# Steepest ascent after a lost run: when slopes are correlated

A model tungsten CVD experiment varies WF6 flow, H2 flow and temperature, coded as $x_1,x_2,x_3$ with levels $\pm1$. The deposition rate is taken as $y=\beta_0+\boldsymbol\beta\cdot\mathbf x+e$, with independent normal errors of equal variance $\sigma^2$. All directions below refer to the coded factors.

## The circular cone

Let $\mathbf b$ be the least-squares slopes of $k$ factors. Suppose they are independent with equal variance, estimated by $s_b^2$ on $\nu$ degrees of freedom. Test a unit vector $\mathbf u$ by supposing $\boldsymbol\beta=\gamma\mathbf u$.

**Predict:** which part of $\mathbf b$ speaks against $\mathbf u$?

It is the part perpendicular to $\mathbf u$, namely $\mathbf r=\mathbf b-(\mathbf u\cdot\mathbf b)\mathbf u$. It has $k-1$ free components, and $|\mathbf r|^2=|\mathbf b|^2\sin^2\theta$, where $\theta$ is the angle between $\mathbf u$ and $\mathbf b$. Hence $|\mathbf r|^2/[(k-1)s_b^2]$ follows an $F$ distribution, and the boundary is

$$\sin^2\theta_0=\frac{(k-1)\,s_b^2\,F_{\alpha;k-1,\nu}}{|\mathbf b|^2}\equiv S_0,\qquad S_0<1 .$$

Here $F_{\alpha}$ is the upper-tail point. The test treats $\mathbf u$ and $-\mathbf u$ alike, so the level $1-\alpha$ belongs to a double cone. The half with $\mathbf u\cdot\mathbf b>0$ contains the candidate ascent directions.

**The assumption to examine is independence of the slopes.** It entered when the plain squared length $|\mathbf r|^2$ was given an $F$ distribution.

## How one lost run breaks it

Plan 8 corner runs and 4 centre runs. The corner $\mathbf g=(1,1,-1)$ is lost for a reason unrelated to its rate.

**Predict:** do the three slope variances stay equal?

With $\mathbf x_g=(1,1,1,-1)^T$, including the intercept, the normal matrix becomes $A-\mathbf x_g\mathbf x_g^T$, where $A=\mathrm{diag}(12,8,8,8)$. Since $\mathbf x_g^TA^{-1}\mathbf x_g=11/24$, the Sherman–Morrison formula gives the slope covariance

$$\sigma^2\left[\frac{I}{8}+\frac{3}{104}\,\mathbf g\mathbf g^T\right]=\sigma_b^2\,R,\qquad \sigma_b^2=\frac{2\sigma^2}{13},$$

$$R=I+\rho D,\qquad D=\mathbf g\mathbf g^T-I,\qquad \rho=\frac{3}{16}.$$

The variances are still equal, but the slopes are correlated.

## The first correction

The squared length must now be weighted by $R^{-1}$:

$$Q(\mathbf u)=\min_\gamma(\mathbf b-\gamma\mathbf u)^TR^{-1}(\mathbf b-\gamma\mathbf u)
=\mathbf b^TR^{-1}\mathbf b-\frac{(\mathbf u^TR^{-1}\mathbf b)^2}{\mathbf u^TR^{-1}\mathbf u}.$$

For $k=3$, $Q/(2s_b^2)$ follows $F_{2,\nu}$ when $\boldsymbol\beta=\gamma\mathbf u$. The boundary is therefore $Q=2s_b^2F_\alpha=|\mathbf b|^2S_0$.

**Predict:** to first order in $\rho$, must the shift of the best $\gamma$ be calculated?

No. At $\rho=0$ the minimum is stationary in $\gamma$, so a shift of order $\rho$ changes $Q$ at order $\rho^2$. Using $R^{-1}=I-\rho D+O(\rho^2)$ and $\mathbf n=\mathbf r/|\mathbf r|$,

$$Q=|\mathbf b|^2\sin^2\theta\,\bigl[1-\rho\,\mathbf n^TD\mathbf n\bigr]+O(\rho^2).$$

Setting this equal to $|\mathbf b|^2S_0$ gives

$$\boxed{\sin^2\theta=S_0\left\{1+\rho\left[(\mathbf g\cdot\mathbf n)^2-1\right]\right\}+O(\rho^2)}$$

with $\mathbf n$ evaluated at $\theta_0$. To find it, write $\mathbf u=\cos\theta\,\hat{\mathbf b}+\sin\theta\,\mathbf m$, with $\mathbf m$ a unit vector perpendicular to $\mathbf b$. Then $\mathbf n=\sin\theta\,\hat{\mathbf b}-\cos\theta\,\mathbf m$.

## Size in the tungsten experiment

Take made-up slopes $\mathbf b=($0.6, 1.2, 1.8$)$ nm/s per coded unit and a residual standard deviation $s=$ 0.4 nm/s. The 11 remaining runs and 4 coefficients leave $\nu=7$, and $s_b^2=2s^2/13$. For two numerator degrees of freedom the tail probability is $(1+2f/\nu)^{-\nu/2}$, so

$$F_\alpha=\frac{\nu}{2}\left(\alpha^{-2/\nu}-1\right).$$

At $\alpha=$ 0.05 this is 4.74, and $S_0=$ 0.0463.

These slopes satisfy $\mathbf g\cdot\mathbf b=0$. If $\varphi$ is the angle between $\mathbf m$ and $\mathbf g$, then $(\mathbf g\cdot\mathbf n)^2=3\cos^2\theta_0\cos^2\varphi$.

**Predict:** in which direction does the cone widen?

The correction is largest at $\varphi=0$, towards the lost corner, and smallest at $\varphi=90^\circ$. The last column solves $Q=|\mathbf b|^2S_0$ without expanding in $\rho$.

| Tilt of $\mathbf u$ from $\mathbf b$ | First-order change of $\sin^2\theta$ | Circular half-angle | First-order half-angle | Full half-angle |
|---|---:|---:|---:|---:|
| $\varphi=0$ | 34.9 % | 12.42° | 14.47° | 14.42° |
| $\varphi=90^\circ$ | −18.8 % | 12.42° | 11.18° | 11.18° |

The circular cone thus leaves out admissible directions tilted along $\pm\mathbf g$ and admits rejected ones tilted perpendicular to $\mathbf g$. Equal slope variances do not make the confidence cone circular; here the correlation stretches it along $\mathbf g$.

Between the two tilts of the table, the first-order half-angle lies visibly above the full one, although the two nearly agree at $\varphi=0$ and coincide at $\varphi=90^\circ$. The half-angles are plotted against $\varphi$ for the slopes and residual standard deviation above, with $\rho=3/16$ and $\alpha=$ 0.05; the horizontal line is the circular cone.

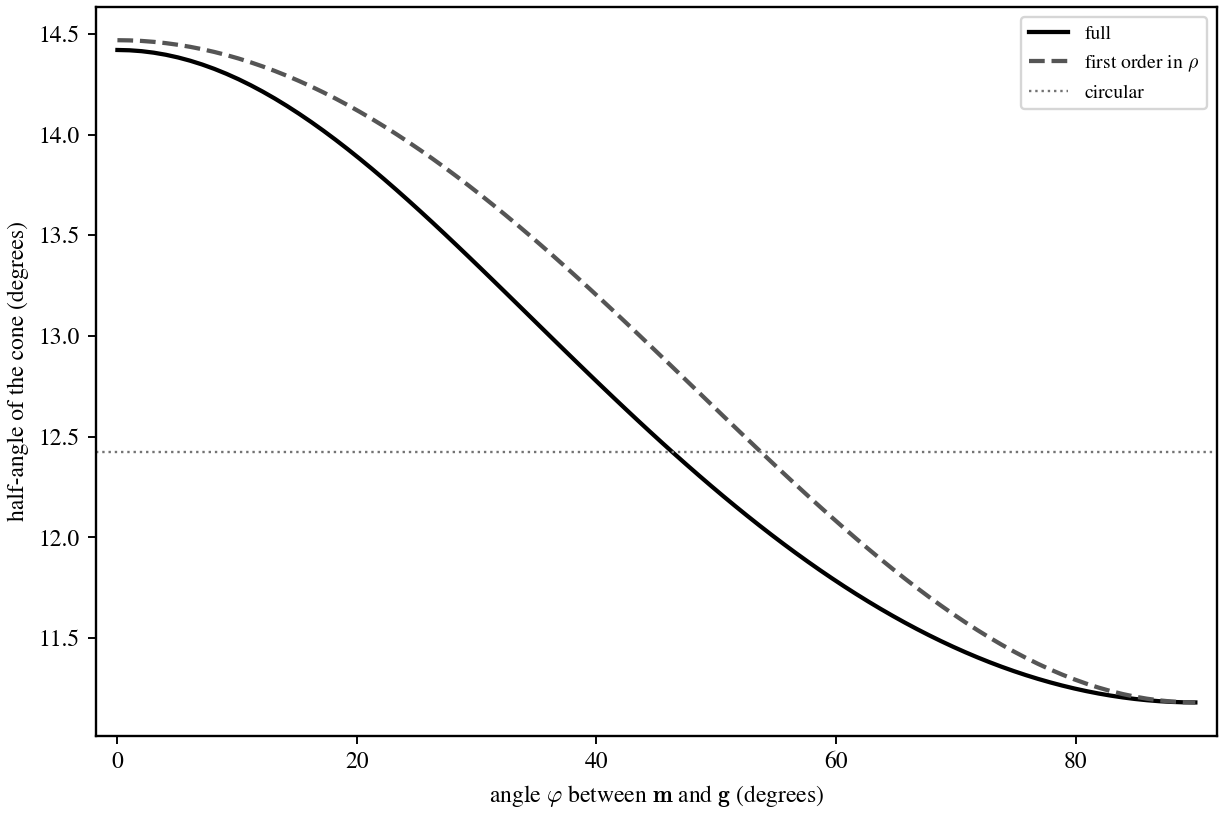

